\section{The Moyal product and the symbol of a function of the Hamiltonian}

The Weyl symbol of a product of operators differs from the product of their symbols by a series in $\hbar$. The first calculation below overlooks this difference and is wrong: it gives a quantum particle in a quartic well the classical thermal energy at every temperature. Its faulty line is repaired by the Moyal product, which we derive and carry to second order in $\hbar$.

\subsection{Conventions and model}

We consider one degree of freedom with $[\hat x,\hat p]=i\hbar$. Operators carry hats, and integrals run over the whole real line. The Weyl symbol of $\hat A$ is
\begin{equation}
A(x,p)=[\hat A]_W=\int dy\,e^{-ipy/\hbar}\,\langle x+\tfrac{y}{2}|\hat A|x-\tfrac{y}{2}\rangle .
\label{eq:symbol}
\end{equation}
This map is linear. It sends a function of $\hat x$ alone to the same function of $x$, and a function of $\hat p$ alone to the same function of $p$. The Hamiltonian $\hat H=\hat p^2/2m+V(\hat x)$, with smooth $V$, therefore has the symbol
\begin{equation}
H(x,p)=\frac{p^2}{2m}+V(x).
\label{eq:H}
\end{equation}
Integrating \eqref{eq:symbol} over $p$ produces $2\pi\hbar\,\delta(y)$. Applied to one symbol and to a product of two, this gives
\begin{equation}
\operatorname{Tr}\hat A=\int\frac{dx\,dp}{2\pi\hbar}\,A,\qquad
\langle\hat A\rangle=\operatorname{Tr}\hat\rho\hat A=\int dx\,dp\;WA,
\label{eq:trace}
\end{equation}
provided the traces and integrals converge. Here $W=[\hat\rho]_W/2\pi\hbar$ is the Wigner function of the density operator $\hat\rho$.

The system is a model of an optical phonon mode in SrTiO$_3$. The coordinate $x$ is the displacement of the Ti atom of one cell against its three O atoms, which are assumed to move rigidly together, and $m$ is the reduced mass. We assume that the cells are independent and that the harmonic restoring force vanishes, so that the well is
\begin{equation}
V(x)=\lambda x^4,\qquad \lambda>0 .
\label{eq:well}
\end{equation}
The constants $\hbar$, $m$ and $\lambda$ define a length and an energy,
\begin{equation}
\ell=\left(\frac{\hbar^2}{m\lambda}\right)^{1/6},\qquad
\varepsilon=\lambda\ell^4=\frac{\hbar^2}{m\ell^2}=\left(\frac{\hbar^4\lambda}{m^2}\right)^{1/3}.
\label{eq:scales}
\end{equation}
With $\xi=x/\ell$ the Hamiltonian becomes $\hat H=\varepsilon\,(-\tfrac12\,d^2/d\xi^2+\xi^4)$. We want the partition function $Z=\operatorname{Tr}e^{-\beta\hat H}$ at $\beta=1/k_BT$, the thermal energy $U=-\partial_\beta\ln Z$ and the heat capacity $C=dU/dT$ of one mode.

\subsection{A wrong attempt}

The argument of this subsection contains one false step, and its result is wrong as a statement about the quantum mode.

By \eqref{eq:trace}, the partition function is the phase-space integral of the symbol of the Boltzmann operator:
\begin{equation}
Z=\int\frac{dx\,dp}{2\pi\hbar}\,\bigl[e^{-\beta\hat H}\bigr]_W .
\label{eq:Z}
\end{equation}
The symbol of $\hat H$ is $H$, with no correction in $\hbar$. The attempt concludes that any function of $\hat H$ has as its symbol the same function of $H$:
\begin{equation}
\bigl[f(\hat H)\bigr]_W=f(H)\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
With $f(H)=e^{-\beta H}$, the integral \eqref{eq:Z} factorises. The momentum integral is $(2\pi m/\beta)^{1/2}$, and the substitution $t=\beta\lambda x^4$ gives, for $n=0,1,2,\dots$,
\begin{equation}
\int dx\,x^{2n}e^{-\beta\lambda x^4}=\tfrac12\,\Gamma\!\left(\frac{2n+1}{4}\right)(\beta\lambda)^{-(2n+1)/4}.
\label{eq:moments}
\end{equation}
The attempt thus identifies $Z$ with the classical integral
\begin{equation}
Z_{\rm cl}=\int\frac{dx\,dp}{2\pi\hbar}\,e^{-\beta H}=\frac{\Gamma(1/4)}{2\sqrt{2\pi}}\,(\beta\varepsilon)^{-3/4},
\label{eq:Zcl}
\end{equation}
and differentiation yields
\begin{equation}
U=\tfrac34k_BT,\qquad C=\tfrac34k_B\qquad\text{at every $T$ (wrong)}.
\label{eq:wrong}
\end{equation}

\subsection{The symptom}

No step of the attempt was announced as an approximation, yet $\hbar$ has disappeared from \eqref{eq:wrong}, and $U$ tends to zero with $T$. This contradicts the uncertainty relation. In any state, pure or mixed, put $s=\langle\hat x^2\rangle$. The variance of $\hat x^2$ is non-negative, so $\langle\hat x^4\rangle\ge s^2$, and the uncertainty relation gives $\langle\hat p^2\rangle\ge\hbar^2/4s$. Hence
\begin{equation}
\langle\hat H\rangle\ge\frac{\hbar^2}{8ms}+\lambda s^2\ge\frac{3\varepsilon}{4\sqrt[3]{4}},
\label{eq:bound}
\end{equation}
where the minimum is taken at $s^3=\hbar^2/16m\lambda$. For $k_BT<\varepsilon/\sqrt[3]{4}$, the energy \eqref{eq:wrong} lies below this bound. The attempt assigns to the thermal state an energy that no state of the mode can have.

The same rule fails a second test, which involves no temperature. An eigenstate of $\hat H$ has zero energy variance. Take the harmonic well $V=\tfrac12m\omega^2x^2$, whose ground state is proportional to $e^{-m\omega x^2/2\hbar}$. The Gaussian integral \eqref{eq:symbol} gives its Wigner function,
\begin{equation}
W_0=\frac{1}{\pi\hbar}\,e^{-2H/\hbar\omega}.
\label{eq:W0}
\end{equation}
The phase-space area between the ellipses $H$ and $H+dH$ is $2\pi\,dH/\omega$, so that
\begin{equation}
\int dx\,dp\;W_0H=\frac{\hbar\omega}{2},\qquad
\int dx\,dp\;W_0H^2=\frac{\hbar^2\omega^2}{2}.
\label{eq:harm}
\end{equation}
The first integral is the correct energy. If $H^2$ were the symbol of $\hat H^2$, the second would be $\langle\hat H^2\rangle$, and the ground state would have an energy variance $\hbar^2\omega^2/4$. Its energy spread would equal the energy itself.

\subsection{The faulty line}

Equations \eqref{eq:H} and \eqref{eq:Z} follow from the definition of the symbol, and \eqref{eq:Zcl} is a correctly evaluated integral. The faulty line is \eqref{eq:slip}. Linearity carries sums of operators into sums of symbols, but $f(\hat H)$ is built from products, about which linearity says nothing. If symbols simply multiplied, $\hat x\hat p$ and $\hat p\hat x$ would have the same symbol, and their difference could not be $i\hbar$.

The failure can be exhibited for $f(H)=H^2$. Multiplying $\hat A$ by $\hat p$ from the left applies $-i\hbar(\tfrac12\partial_x+\partial_y)$ to the matrix element in \eqref{eq:symbol}, and multiplying from the right applies $i\hbar(\tfrac12\partial_x-\partial_y)$. An integration by parts in $y$ gives
\begin{equation}
[\hat p\hat A]_W=\Bigl(p-\frac{i\hbar}{2}\partial_x\Bigr)A,\qquad
[\hat A\hat p]_W=\Bigl(p+\frac{i\hbar}{2}\partial_x\Bigr)A .
\label{eq:shift}
\end{equation}
In $\hat H^2$ the terms $\hat p^4/4m^2$ and $V(\hat x)^2$ have the symbols $p^4/4m^2$ and $V^2$. For the cross term we use each rule in \eqref{eq:shift} twice. With primes denoting derivatives of $V$,
\begin{equation}
\frac{1}{2m}\bigl[\hat p^2V(\hat x)+V(\hat x)\hat p^2\bigr]_W=\frac{p^2V}{m}-\frac{\hbar^2V''}{4m}.
\label{eq:cross}
\end{equation}
The terms of first order in $\hbar$ cancel between the two orderings, while those of second order add. Rule \eqref{eq:slip} omits the last term. To treat $e^{-\beta\hat H}$ we need the symbol of a general product.

\subsection{The mended derivation}

\paragraph{The product.}
For real $u$ and $v$, the operator $\hat D(u,v)=e^{i(u\hat x+v\hat p)}$ acts on a wave function as
\begin{equation}
(\hat D\psi)(x)=e^{iux+i\hbar uv/2}\,\psi(x+\hbar v).
\end{equation}
Inserting its kernel in \eqref{eq:symbol} shows that its symbol is the plane wave $e^{i(ux+vp)}$. Applying two such operators in succession gives
\begin{equation}
\hat D(u,v)\,\hat D(u',v')=e^{-i\hbar(uv'-vu')/2}\,\hat D(u+u',v+v').
\label{eq:DD}
\end{equation}
The symbol of this product is the product of the two plane waves multiplied by a phase. To express the phase through derivatives, define
\begin{equation}
\Lambda=\overleftarrow{\partial_x}\,\overrightarrow{\partial_p}-\overleftarrow{\partial_p}\,\overrightarrow{\partial_x},
\end{equation}
where each arrow points to the factor that is differentiated. Between the two plane waves, $\Lambda$ has the value $(iu)(iv')-(iv)(iu')=-(uv'-vu')$, so the phase in \eqref{eq:DD} is $e^{i\hbar\Lambda/2}$. A symbol with a Fourier representation is a superposition of plane waves, and its operator is the same superposition of the $\hat D$. Since the operator product is bilinear,
\begin{equation}
[\hat A\hat B]_W=A\star B=A\,\exp\!\Bigl(\frac{i\hbar}{2}\Lambda\Bigr)\,B .
\label{eq:moyal}
\end{equation}
This is the Moyal product. Its expansion contains the terms
\begin{equation}
A\Lambda^nB=\sum_{k=0}^{n}(-1)^k\binom nk\bigl(\partial_x^{n-k}\partial_p^kA\bigr)\bigl(\partial_p^{n-k}\partial_x^kB\bigr).
\label{eq:Lambda}
\end{equation}
The series terminates if either symbol is a polynomial. For other smooth symbols we use it as a formal series in $\hbar$, with $A$ and $B$ independent of $\hbar$ when orders are counted. Writing partial derivatives as subscripts, and $\{A,B\}=A_xB_p-A_pB_x$ for the Poisson bracket, we have
\begin{equation}
\begin{split}
A\star B={}&AB+\frac{i\hbar}{2}\{A,B\}\\
&-\frac{\hbar^2}{8}\bigl(A_{xx}B_{pp}+A_{pp}B_{xx}\bigr)+\frac{\hbar^2}{4}A_{xp}B_{xp}+O(\hbar^3).
\end{split}
\label{eq:second}
\end{equation}
In particular $x\star p=xp+i\hbar/2$ and $p\star x=xp-i\hbar/2$, in agreement with \eqref{eq:shift} and with the canonical commutator.

\paragraph{The bracket.}
Exchanging $A$ and $B$ multiplies \eqref{eq:Lambda} by $(-1)^n$. The even orders therefore cancel in a commutator:
\begin{equation}
\begin{split}
A\star B-B\star A&=2i\,A\sin\!\Bigl(\frac{\hbar\Lambda}{2}\Bigr)B\\
&=i\hbar\Bigl(\{A,B\}-\frac{\hbar^2}{24}A\Lambda^3B+O(\hbar^4)\Bigr).
\end{split}
\label{eq:bracket}
\end{equation}
The expression in the large parentheses of the last line is the Moyal bracket. Every term after the first contains derivatives of third or higher order of both symbols. If one symbol is a polynomial of degree at most two in $x$ and $p$, these terms vanish, and the commutator has the symbol $i\hbar\{A,B\}$ exactly.

\paragraph{The square of the Hamiltonian.}
The symbol \eqref{eq:H} has no mixed derivatives and is quadratic in $p$. For any $B$, equation \eqref{eq:Lambda} then reduces to
\begin{equation}
H\Lambda^2B=V''B_{pp}+\frac{B_{xx}}{m},\qquad
H\Lambda^nB=V^{(n)}\,\partial_p^nB\quad(n\ge3).
\label{eq:HLambda}
\end{equation}
For $B=H$ the Poisson bracket vanishes, $H\Lambda^2H=\frac{2}{m}V''$, and all higher terms are zero. Thus, with no remainder,
\begin{equation}
[\hat H^2]_W=H\star H=H^2-\frac{\hbar^2V''}{4m},
\label{eq:H2}
\end{equation}
as \eqref{eq:cross} requires. In the harmonic well the added term is $-\hbar^2\omega^2/4$. It lowers the second integral in \eqref{eq:harm} to $(\hbar\omega/2)^2$ and removes the false variance. Notice that the harmonic $H$ has no correction to its bracket but does have a correction to its square: the bracket is made of the odd orders of \eqref{eq:moyal}, and the square of the even ones.

\paragraph{The Boltzmann operator.}
Let $G=[e^{-\beta\hat H}]_W$. Because $\hat H$ commutes with its exponential, the derivative with respect to $\beta$ can be written symmetrically, and the odd orders drop out:
\begin{equation}
\begin{split}
\partial_\beta G&=-\tfrac12(H\star G+G\star H)\\
&=-HG+\frac{\hbar^2}{8}\Bigl(V''G_{pp}+\frac{G_{xx}}{m}\Bigr)+O(\hbar^4).
\end{split}
\label{eq:bloch}
\end{equation}
The initial condition is $G=1$ at $\beta=0$. The solution is accordingly a series in $\hbar^2$, which we write as $G=e^{-\beta H}[1+\hbar^2g+O(\hbar^4)]$. The derivatives of the leading term are
\begin{equation}
\begin{split}
\partial_p^2e^{-\beta H}&=\Bigl(\frac{\beta^2p^2}{m^2}-\frac{\beta}{m}\Bigr)e^{-\beta H},\\
\partial_x^2e^{-\beta H}&=\bigl(\beta^2V'^2-\beta V''\bigr)e^{-\beta H}.
\end{split}
\end{equation}
At order $\hbar^2$, equation \eqref{eq:bloch} becomes
\begin{equation}
\partial_\beta g=\frac{\beta^2K}{8}-\frac{\beta V''}{4m},\qquad
K=\frac{V'^2}{m}+\frac{p^2V''}{m^2},
\end{equation}
and integration from $g=0$ at $\beta=0$ gives
\begin{equation}
g=\frac{\beta^3K}{24}-\frac{\beta^2V''}{8m}.
\label{eq:g}
\end{equation}
Each factor $-\beta$ multiplying $e^{-\beta H}$ stands for one derivative with respect to $H$. Comparing powers of $\beta$ gives the symbol of each $\hat H^n$. For a polynomial $f$, and term by term for a power series, the correct replacement of \eqref{eq:slip} is therefore
\begin{equation}
[f(\hat H)]_W=f(H)-\frac{\hbar^2V''}{8m}f''(H)-\frac{\hbar^2K}{24}f'''(H)+O(\hbar^4),
\label{eq:fH}
\end{equation}
where primes on $f$ denote derivatives with respect to $H$. The attempt kept the first term and treated it as the whole.

The bracket supplies an independent check, since $H\star G-G\star H$ must vanish. By \eqref{eq:bracket} and \eqref{eq:HLambda}, its term of order $\hbar^3$ vanishes if
\begin{equation}
\{H,g\}=\frac{V'''}{24}\,e^{\beta H}\partial_p^3e^{-\beta H}
=V'''\Bigl(\frac{\beta^2p}{8m^2}-\frac{\beta^3p^3}{24m^3}\Bigr).
\label{eq:stationary}
\end{equation}
Inserting \eqref{eq:g} in $\{H,g\}=V'g_p-(p/m)g_x$ gives this very expression. The choice $g=0$ violates \eqref{eq:stationary} in the quartic well, where $V'''=24\lambda x$. The supposed equilibrium state of the attempt is thus not stationary under the quantum dynamics.

\paragraph{Thermodynamics.}
Let $\langle\cdots\rangle_{\rm cl}$ denote the normalised phase-space average with weight $e^{-\beta H}$. Equation \eqref{eq:Z} now gives $Z=Z_{\rm cl}[1+\hbar^2\langle g\rangle_{\rm cl}+O(\hbar^4)]$. The Gaussian momentum integral yields $\langle p^2\rangle_{\rm cl}=m/\beta$. If $V'e^{-\beta V}$ vanishes at infinity, as it does for \eqref{eq:well}, an integration by parts yields $\langle V'^2\rangle_{\rm cl}=\langle V''\rangle_{\rm cl}/\beta$. Hence $\langle K\rangle_{\rm cl}=2\langle V''\rangle_{\rm cl}/m\beta$, and the two terms of \eqref{eq:g} combine with the coefficient $\tfrac1{12}-\tfrac18=-\tfrac1{24}$:
\begin{equation}
\ln Z=\ln Z_{\rm cl}-\frac{\hbar^2\beta^2}{24m}\langle V''\rangle_{\rm cl}+O(\hbar^4).
\label{eq:lnZ}
\end{equation}
For the harmonic well the correction is $-(\beta\hbar\omega)^2/24$, which agrees with the expansion of the sum over levels, $Z=1/[2\sinh(\beta\hbar\omega/2)]$.

For the quartic well, $V''=12\lambda x^2$, and \eqref{eq:moments} gives
\begin{equation}
\langle x^2\rangle_{\rm cl}=\frac{\gamma}{\sqrt{\beta\lambda}},\qquad
\gamma=\frac{\Gamma(3/4)}{\Gamma(1/4)}=0.3380.
\end{equation}
Since $\varepsilon^{3/2}=\hbar^2\sqrt\lambda/m$, the correction in \eqref{eq:lnZ} is $-\tfrac12\gamma(\beta\varepsilon)^{3/2}$. Differentiating, we obtain the mended form of \eqref{eq:wrong}:
\begin{equation}
\begin{split}
U&=\tfrac34k_BT\Bigl[1+\gamma(\beta\varepsilon)^{3/2}+O\bigl((\beta\varepsilon)^3\bigr)\Bigr],\\
C&=\tfrac34k_B\Bigl[1-\tfrac12\gamma(\beta\varepsilon)^{3/2}+O\bigl((\beta\varepsilon)^3\bigr)\Bigr].
\end{split}
\label{eq:UC}
\end{equation}
By the scaling \eqref{eq:scales}, $Z$ depends on $\beta\varepsilon$ alone, so the expansion in $\hbar^2$ is an expansion in $(\beta\varepsilon)^{3/2}$. Its premise is that this parameter is small, and \eqref{eq:wrong} is its limit for $\beta\varepsilon\to0$.

\subsection{The size of the error}

The atomic masses $M_{\rm Ti}=47.867$~amu and $M_{\rm O}=15.999$~amu give
\begin{equation}
m=\frac{3M_{\rm O}M_{\rm Ti}}{3M_{\rm O}+M_{\rm Ti}}=23.97\ \text{amu}.
\end{equation}
We assume a quartic coefficient $\lambda=10$~eV/\AA$^4$. The numbers that follow rest on this value and on the assumed shape of the well; they are properties of the model and not of the crystal. The scales are $\varepsilon=6.73$~meV, or $\varepsilon/k_B=78.0$~K, and $\ell=0.161$~\AA. This length is 4.1\% of the lattice constant of cubic SrTiO$_3$, $a=3.905$~\AA\ (compiled room-temperature value, Zhang 2017).

For a comparison that uses no expansion in $\hbar$, we diagonalise $\hat H$ in the lowest 50 states of a harmonic oscillator of mass $m$ and frequency $3\varepsilon/\hbar$. The two lowest levels are $E_0=4.49$~meV and $E_1=16.1$~meV. With Boltzmann weights $e^{-\beta E_n}$, the mean of the levels is $U$, and their variance divided by $k_BT^2$ is $C$. A basis of 60 states with frequency $4\varepsilon/\hbar$ changes $E_0$, and the values of $U$ and $C$ at 300~K, by less than one part in a million.

In the table, ``wrong'' refers to \eqref{eq:wrong}, ``order $\hbar^2$'' to \eqref{eq:UC} without its remainders, and ``levels'' to the diagonalisation. The wrong value of $C/k_B$ is $3/4$ in every row.

\begin{center}
\begin{tabular}{c|ccc|cc}
 & \multicolumn{3}{c|}{$U$ (meV)} & \multicolumn{2}{c}{$C/k_B$}\\
$T$ (K) & wrong & order $\hbar^2$ & levels & order $\hbar^2$ & levels\\
\hline
300 & 19.39 & 20.26 & 20.25 & $0.733$ & 0.734\\
100 & 6.46 & 7.97 & 7.91 & $0.663$ & 0.671\\
50 & 3.23 & 5.36 & 5.27 & $0.503$ & 0.498\\
20 & 1.29 & 4.66 & 4.51 & $-0.227$ & 0.054
\end{tabular}
\end{center}

At 300~K the wrong energy is too low by 4.2\%. With one mode in each cell of volume $a^3$, the missing energy density is 2.3~J/cm$^3$. The deficit grows to 18\% at 100~K and to 39\% at 50~K. At these three temperatures the second-order energy is too high by 0.052\%, 0.76\% and 1.6\%, so the $\hbar^2$ term reduces the error by more than a factor of ten in each case. The wrong energy falls below the ground level at $T=4E_0/3k_B=69.5$~K, and below the bound \eqref{eq:bound} at 49.2~K.

The last row lies outside the premise of the expansion. The truncated heat capacity is negative when $\tfrac12\gamma(\beta\varepsilon)^{3/2}$ exceeds unity, that is, below 23.9~K, whereas a canonical heat capacity is proportional to a variance and cannot be negative.

The step from the wrong energy \eqref{eq:wrong} to the mended energy \eqref{eq:UC} is shown in the figure on logarithmic axes, for $\varepsilon=6.73$~meV, with points from the diagonalisation. On cooling, the wrong energy falls through the ground level $E_0$ and then through the bound \eqref{eq:bound}, while the points level off at $E_0$. The energy of order $\hbar^2$ follows the points into this plateau, but it has a minimum at 23.9~K and rises again at lower temperatures, where its slope is the negative heat capacity.

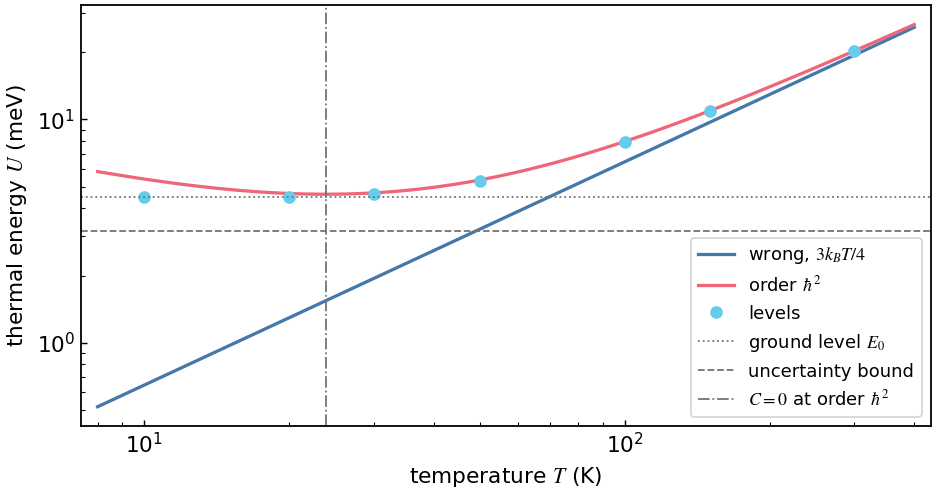

The error in $\hat H^2$ is known with no truncation. In a normalised eigenstate with Wigner function $W_n$, equations \eqref{eq:trace} and \eqref{eq:H2} together with $\langle\hat H^2\rangle=E_n^2$ show that the wrong rule produces the false variance
\begin{equation}
\sigma_n^2=\int dx\,dp\;W_nH^2-E_n^2=\frac{\hbar^2}{4m}\langle V''\rangle_n=\frac{3\hbar^2\lambda}{m}\langle\hat x^2\rangle_n .
\label{eq:sigma}
\end{equation}
The ground state of the quartic well has $\langle\hat x^2\rangle_0=0.287\,\ell^2$, which gives $\sigma_0=6.24$~meV, or $1.39\,E_0$. Both $\sigma_0$ and $E_0$ scale with $\varepsilon$, so this ratio is independent of $m$ and $\lambda$. Taking $H^2$ for the symbol of $\hat H^2$ gives the ground state an energy spread larger than its energy, and the term $-\hbar^2V''/4m$ of the Moyal product restores the spread to zero.